# Two-body phase space, flux and cross sections: limits and scaling

## Conventions

The units are $\hbar=c=1$, the metric is $(+,-,-,-)$ and $e^2=4\pi\alpha$. States obey $\langle\mathbf p'|\mathbf p\rangle=2E(2\pi)^3\delta^3(\mathbf p'-\mathbf p)$, and $\langle f|S-1|i\rangle=i(2\pi)^4\delta^4(P_f-P_i)\mathcal M$.

The processes are the scattering $1+2\to3+4$ and the decay of a state of sharp mass $M$ into $3+4$. The final particles are distinguishable, with $m_3\ge m_4$. The symbol $A$ denotes $|\mathcal M|^2$ summed over final and averaged over initial spin states.

With total momentum $P$, let $s=P^2$, $t=(p_1-p_3)^2$ and $\lambda(a,b,c)=(a-b-c)^2-4bc$. The initial and final centre-of-mass momenta have magnitudes $p_i$ and $p_f$. The phase-space element is

$$d\Phi_2=(2\pi)^4\delta^4(P-p_3-p_4)\frac{d^3p_3}{(2\pi)^32E_3}\frac{d^3p_4}{(2\pi)^32E_4}.$$

## Statements

### General formulas

The phase space and the invariant flux are

$$d\Phi_2=\frac{p_f\,d\Omega}{16\pi^2\sqrt s},\qquad p_f=\frac{\sqrt{\lambda(s,m_3^2,m_4^2)}}{2\sqrt s},\tag{1}$$

$$F=4\sqrt{(p_1\cdot p_2)^2-m_1^2m_2^2}=4p_i\sqrt s=2\sqrt{\lambda(s,m_1^2,m_2^2)}.\tag{2}$$

They give the cross sections and the rest-frame decay rate

$$\frac{d\sigma}{d\Omega_{\rm cm}}=\frac{A\,p_f}{64\pi^2s\,p_i},\qquad\frac{d\sigma}{dt}=\frac{A}{16\pi\lambda(s,m_1^2,m_2^2)},\qquad\Gamma=\frac{A\,p_f}{8\pi M^2}.\tag{3}$$

### Dimensions

The mass dimensions of $\Phi_2$, $F$, $\sigma$ and $\Gamma$ are $0$, $2$, $-2$ and $1$. Hence $\mathcal M$ is dimensionless for scattering and has the dimension of mass for decay. Multiplying every mass and momentum scale by $\xi$, at fixed dimensionless couplings, multiplies $\sigma$ by $\xi^{-2}$ and $\Gamma$ by $\xi$.

### Regimes of the phase space

Define $\Sigma=m_3+m_4$, $\mu_f=m_3m_4/\Sigma$ and the kinetic energy $Q=\sqrt s-\Sigma$. Then

$$8\pi\Phi_2=\frac{\sqrt{Q(Q+2m_3)(Q+2m_4)(Q+2\Sigma)}}{(Q+\Sigma)^2}.\tag{4}$$

To first order in the small ratios, this has three regimes.

| Regime | Leading term of $8\pi\Phi_2$ | Correction factor |
|---|---|---|
| Threshold, $Q\ll m_4$ | $2\sqrt{2\mu_fQ}/\Sigma$ | $1+Q/(4\mu_f)-7Q/(4\Sigma)$ |
| Intermediate, $m_4\ll Q\ll m_3$ | $2Q/m_3$ | $1+m_4/Q-3Q/(2m_3)$ |
| High energy, $Q\gg m_3$ | $1$ | $1-(m_3^2+m_4^2)/s$ |

A crossover is defined as the point where two leading terms are equal. For $m_4\ll m_3$ the crossovers lie at $Q\simeq2m_4$ and $Q=m_3/2$. For $m_4=0$ and $m_3>0$ the square-root regime disappears, and $\Phi_2$ starts linearly in $Q$.

The exact phase space (4) is compared with its three leading terms in the figure, at fixed $m_4/m_3=0.001$. On logarithmic axes it rises with slope $1/2$ near threshold, steepens to a slope close to $1$ between the crossovers, and levels off at $8\pi\Phi_2=1$. It lies above the two leading terms that meet at $Q\simeq2m_4$ and below the two that meet at $Q=m_3/2$.

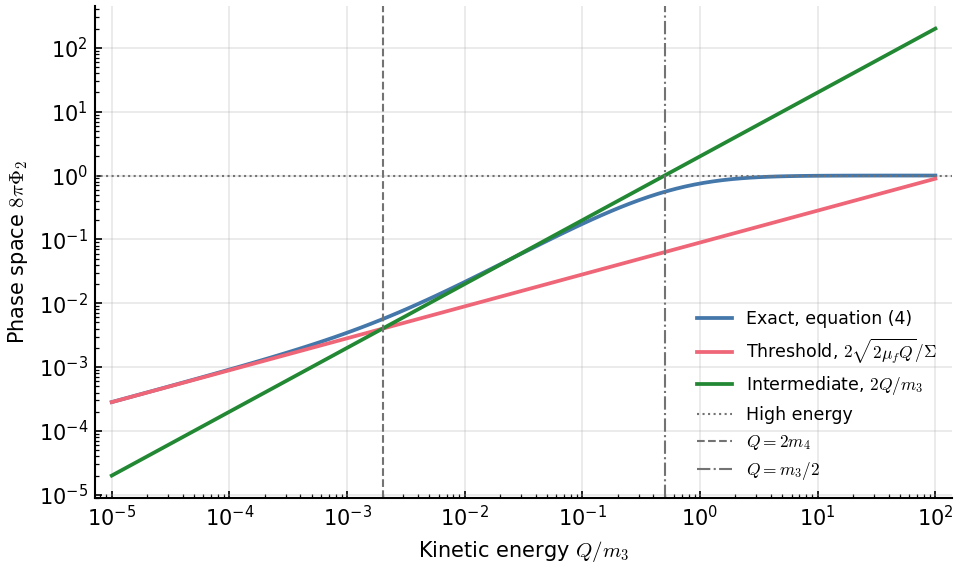

### Regimes of the flux and cross section

For massive incoming particles let $w=p_1\cdot p_2/(m_1m_2)-1$, the kinetic energy per unit mass of one in the rest frame of the other. Then

$$\frac{F}{4m_1m_2}=\sqrt{w(w+2)}=\begin{cases}\sqrt{2w}\,(1+w/4+\dots),&w\ll1,\\ w\,(1+1/w+\dots),&w\gg1,\end{cases}\tag{5}$$

with the crossover at $w=2$. If $A$ is constant, four results follow.

- **Endothermic threshold** ($\Sigma>m_1+m_2$). As $Q\to0$, $\sigma\propto\sqrt Q$ for $m_4>0$ and $\sigma\propto Q$ for $m_4=0$.
- **Elastic scattering.** Here $p_f=p_i$, so $\sigma=A/(16\pi s)$.
- **Slow exothermic collision** ($\Sigma<m_1+m_2$). The cross section varies inversely with the relative speed $v\simeq\sqrt{2w}$. With $\Phi_2$ and its derivative taken at $s_0=(m_1+m_2)^2$,

$$\sigma=\frac{A\Phi_2}{4m_1m_2\sqrt{2w}}\left[1+w\left(2m_1m_2\frac{d\ln\Phi_2}{ds}-\frac14\right)+\dots\right].$$

- **High energy.** When $s$ far exceeds all squared masses,

$$\sigma=\frac{A}{16\pi s}\left[1+\frac{m_1^2+m_2^2-m_3^2-m_4^2}{s}+\dots\right].$$

### Hydrogen 2p → 1s with recoil

The model atom consists of two spinless point charges of masses $m_e$ and $m_p$, with nonrelativistic internal motion in their Coulomb potential. Emission is treated to first order in the transverse field. The atom as a whole obeys relativistic kinematics, with the binding energy included in its mass. Define

$$\eta_{e,p}=\frac{m_{e,p}}{m_e+m_p},\qquad\rho=\eta_e\eta_p,\qquad\mu=\rho\,(m_e+m_p),\qquad a=\frac1{\mu\alpha}.$$

The 2p and 1s masses are $M=m_e+m_p-\mu\alpha^2/8$ and $m=M-\Delta$, where $\Delta=3\mu\alpha^2/8$. With $x=\Delta/M$, the photon energy $\omega$ and the final atomic energy $E=M-\omega$ satisfy

$$\omega=\Delta\left(1-\frac x2\right),\qquad E-m=\frac{\Delta^2}{2M},\qquad8\pi\Phi_2=2x-x^2.\tag{6}$$

The rate is

$$\Gamma=\Gamma_0KG^2,\qquad\Gamma_0=\left(\frac23\right)^8\mu\alpha^5,\qquad K=\left(1-\frac x2\right)\left(1-x+\frac{x^2}2\right).\tag{7}$$

Here $K$ is the kinematic recoil factor, and $G$ describes retardation across the atom:

$$G=\eta_pf(\eta_p\omega)+\eta_ef(\eta_e\omega),\qquad f(k)=\left[1+(2ka/3)^2\right]^{-2}.$$

The form factor $f$ crosses over from $1$ to $(2ka/3)^{-4}$ at $ka=3/2$. Since $\omega a\simeq3\alpha/8$, the emission lies on the long-wavelength side. Up to terms of order $\alpha^4$,

$$K=1-\frac9{16}\rho\alpha^2,\qquad G^2=1-\frac14(1-3\rho)\alpha^2.\tag{8}$$

The constants $m_e$, $m_p$ and $\alpha$ give the following values for the model.

| Quantity | Value |
|---|---|
| Level spacing $\Delta$ | 10.199 eV |
| $x$ | 1.09 × 10⁻⁸ |
| $\Phi_2$ | 8.65 × 10⁻¹⁰ |
| Recoil energy $E-m$ | 5.54 × 10⁻⁸ eV |
| Recoil speed $\omega/E$ | 3.26 m/s |
| Amplitude $\sqrt A$ | 9.46 × 10⁵ eV |
| Rate $\Gamma$ | 6.265 × 10⁸ s⁻¹ |
| Natural width $\Gamma$ | 4.12 × 10⁻⁷ eV |
| Reduced-mass correction $1-\mu/m_e$ | 5.44 × 10⁻⁴ |
| Retardation correction $1-G^2$ | 1.33 × 10⁻⁵ |
| Kinematic correction $1-K$ | 1.63 × 10⁻⁸ |

With $m_4=0$ and $x\ll1$, the decay belongs to the intermediate regime. Each of the three corrections lowers the rate, the reduced mass most and the kinematic factor least.

Now let $m_p/m_e\ge1$ vary. At equal masses $\rho=1/4$ and $\mu=m_e/2$. For a heavy nucleus $\rho\simeq m_e/m_p$ and $\mu=m_e(1-m_e/m_p+\dots)$. Each of the following two comparisons gives a crossover between these limits.

1. The two corrections in (8) are equal at $\rho=4/21$, a mass ratio of 2.91. Retardation is the larger one for heavier nuclei.
2. A 1s atom at rest absorbs at a photon energy that exceeds $\omega$ by $\delta$, with $\delta/\Gamma\simeq3^{10}\rho/(2^{14}\alpha)$. The offset equals the natural width at a mass ratio of 492. Hydrogen, with a mass ratio of 1836, has $\delta/\Gamma=$ 0.269, so its emission and absorption lines lie within one width of each other.

## Proofs

**Phase space.** In the centre-of-mass frame the spatial delta function sets $\mathbf p_4=-\mathbf p_3$, leaving

$$d\Phi_2=\frac{p^2\,dp\,d\Omega}{16\pi^2E_3E_4}\,\delta(\sqrt s-E_3-E_4).$$

The argument vanishes at $p=p_f$, where $d(E_3+E_4)/dp=p_f\sqrt s/(E_3E_4)$. Dividing by this derivative gives (1).

**Flux.** The initial states have number densities $2E_1$ and $2E_2$. For collinear beams along $z$, the transition rate per volume, $A\,d\Phi_2$, is therefore divided by

$$4E_1E_2|v_{1z}-v_{2z}|=4|E_2p_{1z}-E_1p_{2z}|.$$

The mass-shell conditions give $(E_2p_{1z}-E_1p_{2z})^2=(p_1\cdot p_2)^2-m_1^2m_2^2$. Setting $p_{1z}=-p_{2z}=p_i$ yields (2).

**Cross sections and rate.** The first formula of (3) is $d\sigma=A\,d\Phi_2/F$. By rotational invariance the spin-averaged $A$ is independent of azimuth, and $dt=2p_ip_f\,d\cos\theta$ gives the second. For decay the spin average makes $A$ isotropic, and $\Gamma=A\Phi_2/(2M)$ gives the third.

**Expansions.** The factorisation $\lambda=(s-\Sigma^2)[s-(m_3-m_4)^2]$ gives (4). Expanding its factors in $Q$ gives the threshold row. With $y=m_4/Q$ and $z=Q/m_3$, equation (4) reads

$$8\pi\Phi_2=2z\,\frac{\sqrt{(1+2y)(1+z/2)(1+z/2+yz)}}{(1+z+yz)^2},$$

whose linear terms give the intermediate row. The high-energy row follows from $\sqrt\lambda=s-m_3^2-m_4^2+O(1/s)$.

Inserting $p_1\cdot p_2=m_1m_2(1+w)$ in (2) gives (5). The cross-section limits follow from $\sigma=A\Phi_2/F$ with $s=s_0+2m_1m_2w$.

**Atomic kinematics.** Equation (1) with $m_3=m$ and $m_4=0$ gives $\omega=(M^2-m^2)/(2M)$, and hence (6). Absorption at rest requires $M^2=m^2+2m\omega_{\rm abs}$, so $\omega_{\rm abs}=\Delta+\Delta^2/(2m)$. Thus

$$\delta=\frac{\Delta^2}{2m}+\frac{\Delta^2}{2M}\simeq\frac9{64}\rho\mu\alpha^4.$$

**Atomic amplitude.** Let $\mathbf r$ and $\mathbf p$ be the relative position and momentum. The electron and proton lie at $\eta_p\mathbf r$ and $-\eta_e\mathbf r$ from the centre of mass. For an atom initially at rest, the Coulomb-gauge coupling to the vector potential $\mathbf A$ is

$$H'=\frac e\mu\left[\eta_p\mathbf A(\mathbf r_e)+\eta_e\mathbf A(\mathbf r_p)\right]\cdot\mathbf p.$$

The wave functions are $\psi_{1s}=e^{-r/a}/\sqrt{\pi a^3}$ and $\psi_{2p}=(\mathbf n\cdot\mathbf r)e^{-r/2a}/\sqrt{32\pi a^5}$, with $\mathbf n$ a unit vector. For a real polarisation vector $\boldsymbol\epsilon\perp\mathbf k$, integration by parts and over angles gives, with the spherical Bessel function $j_1$,

$$\langle1s|e^{-i\mathbf k\cdot\mathbf r}\boldsymbol\epsilon\cdot\mathbf p|2p\rangle=-\frac{i\,\boldsymbol\epsilon\cdot\mathbf n}{\sqrt2\,a^5}\int_0^\infty r^3e^{-3r/2a}\frac{j_1(kr)}{kr}\,dr=-i\,\boldsymbol\epsilon\cdot\mathbf n\,\frac{16\sqrt2}{81a}f(k).$$

The photon mode contributes $1/\sqrt{2\omega}$, and covariant normalisation multiplies the matrix element by $\sqrt{2M\cdot2E\cdot2\omega}$. Summing $(\boldsymbol\epsilon\cdot\mathbf n)^2$ over polarisations and averaging over $\mathbf n$ gives $2/3$. Therefore

$$A=\frac{2^{14}\pi}{3^9}\,\alpha^3MEG^2.$$

Substitution in (3) gives (7), with $K=\omega E/(\Delta M)$. Of the five powers of $\alpha$ in $\Gamma_0$, one comes from $e^2$, two from the squared internal velocity $1/(\mu a)^2$, and two from $\omega$.

Finally, $x\simeq3\rho\alpha^2/8$, $(2\omega a/3)^2\simeq\alpha^2/16$ and $\eta_e^3+\eta_p^3=1-3\rho$ give (8). Equating its two corrections gives $\rho=4/21$, and setting $\delta=\Gamma_0$ gives the second crossover, $\rho=2^{14}\alpha/3^{10}$.